# Inferring thermodynamic curvature near the ordering point of a model CuZn alloy

Cover the text below each **Predict** prompt, write down your answer, and then read on.

## Step 1: Set up the model

Take a model CuZn alloy with equal numbers of Cu and Zn atoms on two equivalent, interpenetrating sublattices. Let $s_i=+1$ for Cu and $-1$ for Zn at site $i$, and let $\epsilon_i=+1$ on one sublattice and $-1$ on the other. The sum $M=\sum_i\epsilon_i s_i$ measures the order. The energy $E$ is assumed unchanged when the sublattices are exchanged, and the ordering transition at $T_c$ is assumed continuous.

The coordinates are

$$t=1-\frac{T_c}{T},\qquad h=\text{dimensionless field conjugate to } M .$$

Each configuration has the weight $\exp[-(1-t)E/kT_c+hM]$. With $Z$ the sum of these weights over $N$ atoms, define $\phi=\lim_{N\to\infty}(\ln Z)/N$. Subscripts on $\phi$ denote derivatives. For $t>0$ the derivatives are assumed to commute with the limit, so that

$$c\equiv\phi_{tt}=\frac{\operatorname{var}(E/kT_c)}{N},\qquad \chi\equiv\phi_{hh}=\frac{\operatorname{var}(M)}{N}$$

for large $N$. The matrix of second derivatives is a covariance matrix per atom. It therefore has no negative eigenvalue, and $\phi$ is convex: this is the stability criterion. Where the matrix is positive definite, it serves as a metric $g_{ij}=\phi_{ij}$.

**Predict.** Which of $\phi_{th}$, $\phi_{tth}$, $\phi_{thh}$ and $\phi_{hhh}$ vanish at $h=0$?

**Answer.** Exchanging the sublattices turns $M$ into $-M$ and leaves $E$ unchanged, so $\phi$ is even in $h$. Derivatives of odd order in $h$ vanish at $h=0$: these are $\phi_{th}$, $\phi_{tth}$ and $\phi_{hhh}$. The derivative $\phi_{thh}$ can survive.

## Step 2: From metric to curvature

Let $R$ be the scalar curvature, with the sign that makes a sphere positive. In two dimensions the Gaussian curvature is $K=R/2$, with

$$K=\frac{1}{g}\left[\tfrac12\left(2\partial_t\partial_h g_{th}-\partial_h^2g_{tt}-\partial_t^2g_{hh}\right)+g^{mn}\left(\Gamma_{m,th}\Gamma_{n,th}-\Gamma_{m,tt}\Gamma_{n,hh}\right)\right].$$

Here $g=\det g_{ij}$, $g^{mn}$ is the inverse metric, and repeated indices are summed.

**Predict.** The first bracket contains fourth derivatives of $\phi$. What becomes of them?

**Answer.** All three terms contain $\phi_{tthh}$, with coefficients $2-1-1=0$, so they cancel. For this metric $\Gamma_{m,ij}=\tfrac12\phi_{mij}$, and the remaining terms combine into

$$R=-\frac{g^{-2}}{2}\det\begin{pmatrix}\phi_{tt}&\phi_{th}&\phi_{hh}\\ \phi_{ttt}&\phi_{tth}&\phi_{thh}\\ \phi_{tth}&\phi_{thh}&\phi_{hhh}\end{pmatrix}.$$

At $h=0$ the determinant is $-\phi_{thh}(\phi_{tt}\phi_{thh}-\phi_{hh}\phi_{ttt})$. Along this line $\phi_{ttt}=c'(t)$ and $\phi_{thh}=\chi'(t)$, hence

$$R=\frac{1}{2c}\,\frac{\chi'}{\chi}\left(\frac{\chi'}{\chi}-\frac{c'}{c}\right).$$

The curvature needs the value of $c$ and the logarithmic slopes of $c$ and $\chi$. A constant factor in $\chi$ drops out.

## Step 3: Insert the scaling form

For $t>0$ let the singular part of $\phi$ be

$$\phi_s=t^a\,Y\!\left(\frac{h}{t^b}\right),\qquad a=2-\alpha,\quad b=\beta\delta .$$

The function $Y$ is even and four times differentiable at zero, with $Y(0)=Y_0>0$ and $Y''(0)=Y_2>0$. Take $0<\alpha<1$. Any regular part of $\phi$ is assumed to be at most linear in $t$ and independent of $h$, so it does not enter the metric. Expanding to second order in $h$ gives

$$\phi_s=Y_0t^a+\tfrac12Y_2\,t^{a-2b}h^2+\dots$$

and therefore, at $h=0$,

$$c=a(a-1)Y_0\,t^{-\alpha},\qquad \chi=Y_2\,t^{-\gamma},\qquad \gamma=2b-a .$$

**Predict.** Insert these power laws into $R$. Which power of $t$ results?

**Answer.** The logarithmic slopes are $c'/c=-\alpha/t$ and $\chi'/\chi=-\gamma/t$. They give

$$R=\frac{\gamma(\gamma-\alpha)}{2c\,t^2}.$$

Since $\gamma-\alpha=2(b-1)$ and $c\,t^2=a(a-1)\phi_s$ at $h=0$, this is

$$R=\frac{(b-1)(2b-a)}{a(a-1)\,\phi_s}\propto t^{\alpha-2}.$$

For $b>1$ and $2b>a$ the curvature is positive in the stated convention. Because $\phi$ is counted per atom, $R$ is a number of atoms.

## Step 4: Meet the data

The readings below were made for this exercise and rounded as simulation data are. They represent fluctuations in the model alloy at $h=0$.

| $t$ | $c$ | $\chi$ |
|---:|---:|---:|
| 0.002 | 2.96 | 2250 |
| 0.004 | 2.77 | 931 |
| 0.008 | 2.55 | 401 |
| 0.016 | 2.36 | 168 |

Each $c$ has a relative standard error $\sigma_c$ of 1 %, and each $\chi$ has a relative standard error $\sigma_\chi$ of 2 %. All errors are independent, and $t$ is free of error. The task is to infer $\alpha$, $\gamma$, $b$, $Y_0$, $Y_2$ and the curvature.

**Predict.** The values of $t$ double from row to row. In a straight-line fit of $\ln c$ against $\ln t$, which readings carry the largest weight in the slope?

**Answer.** The outer ones. Measured from their mean, the values of $\ln t$ are $-\tfrac32,-\tfrac12,\tfrac12,\tfrac32$ times $\ln2$, and their squares add up to $5(\ln2)^2$. An unweighted least-squares fit therefore gives

$$\alpha=\frac{3\ln(c_1/c_4)+\ln(c_2/c_3)}{10\ln2},\qquad
\gamma=\frac{3\ln(\chi_1/\chi_4)+\ln(\chi_2/\chi_3)}{10\ln2}.$$

The results are $\alpha=$ 0.1100 and $\gamma=$ 1.245. Every reading lies closer to its fitted line than its own standard error.

The fitted lines pass through the geometric means of the readings: $\bar t=$ 0.00566, $\bar c=$ 2.65 and $\bar\chi=$ 613. The other parameters follow:

$$b=\frac{2-\alpha+\gamma}{2},\qquad Y_0=\frac{\bar c\,\bar t^{\,\alpha}}{(2-\alpha)(1-\alpha)},\qquad Y_2=\bar\chi\,\bar t^{\,\gamma}.$$

## Step 5: Carry the errors through

To first order, a relative error in a reading is an absolute error in its logarithm. The slope weights are the centred values of $\ln t$ divided by $5(\ln2)^2$, so the squares of the weights add up to $1/[5(\ln2)^2]$. Hence

$$s_\alpha=\frac{\sigma_c}{\sqrt5\,\ln2},\qquad s_\gamma=\frac{\sigma_\chi}{\sqrt5\,\ln2}.$$

**Predict.** Is the error of $\ln\bar c$ correlated with that of $\alpha$?

**Answer.** No. The mean gives every reading the weight $\tfrac14$, while the slope weights add up to zero, so the covariance vanishes. The error of $\ln\bar c$ is $\sigma_c/2$, and that of $\ln\bar\chi$ is $\sigma_\chi/2$.

The amplitudes depend on the exponents too. Differentiating their logarithms gives

$$\left(\frac{s_{Y_0}}{Y_0}\right)^2=\frac{\sigma_c^2}{4}+\left(\ln\bar t+\frac1{2-\alpha}+\frac1{1-\alpha}\right)^2s_\alpha^2,$$

$$\left(\frac{s_{Y_2}}{Y_2}\right)^2=\frac{\sigma_\chi^2}{4}+(\ln\bar t)^2s_\gamma^2 .$$

For $b$ the error is $s_b=\tfrac12\sqrt{s_\alpha^2+s_\gamma^2}$. The inferred parameters are:

| Parameter | Value | Standard error |
|---|---:|---:|
| $\alpha$ | 0.1100 | 0.0065 |
| $\gamma$ | 1.245 | 0.013 |
| $b$ | 1.567 | 0.007 |
| $Y_0$ | 0.89 | 0.02 |
| $Y_2$ | 0.98 | 0.07 |

## Step 6: Infer the curvature and its error

At the centre of the data,

$$\bar R=\frac{\gamma(\gamma-\alpha)}{2\bar c\,\bar t^{\,2}},$$

which gives 8320 atoms. With an assumed cubic cell edge of 0.3 nm and two atoms per cell, this corresponds to a volume of 112 nm³, that of a cube with an edge of 4.83 nm.

At another $t$, write $L=\ln(t/\bar t)$. Then

$$\ln R(t)=\ln\gamma+\ln(\gamma-\alpha)-\ln(2\bar c\,\bar t^{\,2})+(\alpha-2)L .$$

**Predict.** An error in $\alpha$ enters this expression twice. Do the two effects reinforce or oppose each other as $t$ decreases below $\bar t$?

**Answer.** The derivative with respect to $\alpha$ is $L-1/(\gamma-\alpha)$. For $L<0$ and $\gamma>\alpha$ both terms are negative, so the effects reinforce each other. Adding independent contributions in quadrature gives

$$\left(\frac{s_R}{R}\right)^2=\left(\frac1\gamma+\frac1{\gamma-\alpha}\right)^2s_\gamma^2+\left(L-\frac1{\gamma-\alpha}\right)^2s_\alpha^2+\frac{\sigma_c^2}{4}.$$

At $\bar t$ the relative error of $R$ is 2.3 %. The sole term that depends on $L$ vanishes at $L=1/(\gamma-\alpha)$, so the relative error is smallest at $t=$ 0.0137, which lies within the range of the data.

## Step 7: Extrapolate towards the ordering point

Now apply the same model at $t=$ 0.001, closer to $T_c$ than any reading. It gives $R=$ 2.20 × 10⁵ atoms, with a relative error of 2.8 %. The curvature has grown by a factor of 26.4 from its value at $\bar t$.

**Predict.** Let the correlation length be $\xi\propto t^{-\nu}$, and assume the hyperscaling relation $2-\alpha=d\nu$ in $d$ dimensions. How does $R$ depend on $\xi$?

**Answer.** The exponents combine to

$$R\propto t^{-(2-\alpha)}=t^{-d\nu}\propto\xi^d .$$

For $d=3$ the data imply $\nu=(2-\alpha)/3=$ 0.6300, with a standard error $s_\alpha/3=$ 0.0022. Between $\bar t$ and $t=$ 0.001, $\xi$ grows by a factor of 2.98, whose cube is the growth factor of $R$.

## Step 8: Choose the next measurement

You can halve the standard errors of all $c$ readings or those of all $\chi$ readings.

**Predict.** Which choice reduces the error of $R$ at $t=$ 0.001 more?

**Answer.** Halving $\sigma_c$ brings the relative error to 2.35 %, and halving $\sigma_\chi$ brings it to 2.07 %. Better $\chi$ readings help more here, although the amplitude of $\chi$ cancels from $R$: its logarithmic slope does not.

Does the better choice depend on the $t$ at which $R$ is wanted? The plot shows the relative error of $R$ against $t$ for the original $\sigma_c=$ 1 % and $\sigma_\chi=$ 2 %, and with each of them halved in turn, while the fitted exponents are held fixed. The two curves for improved readings cross at $t=$ 5.1 × 10⁻⁴: closer to the ordering point than this, better $c$ readings help more.

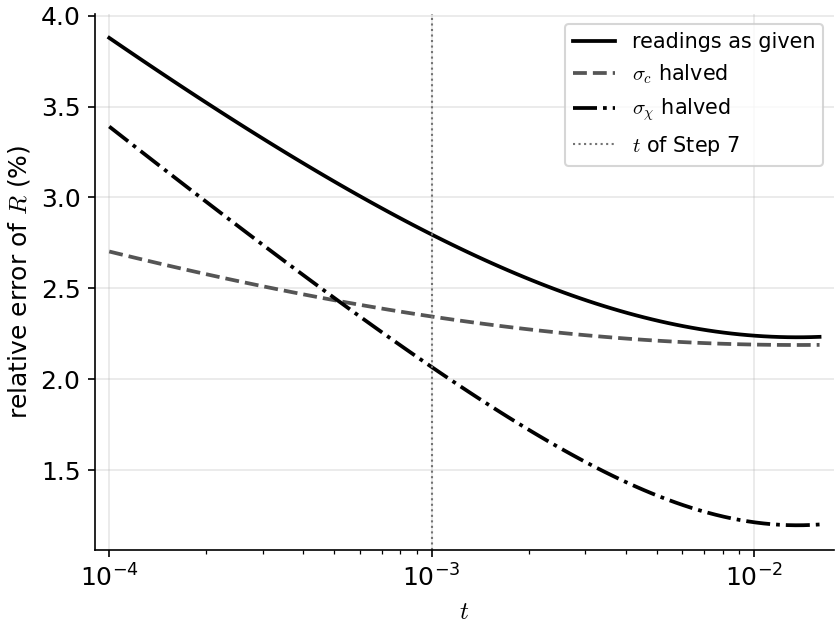

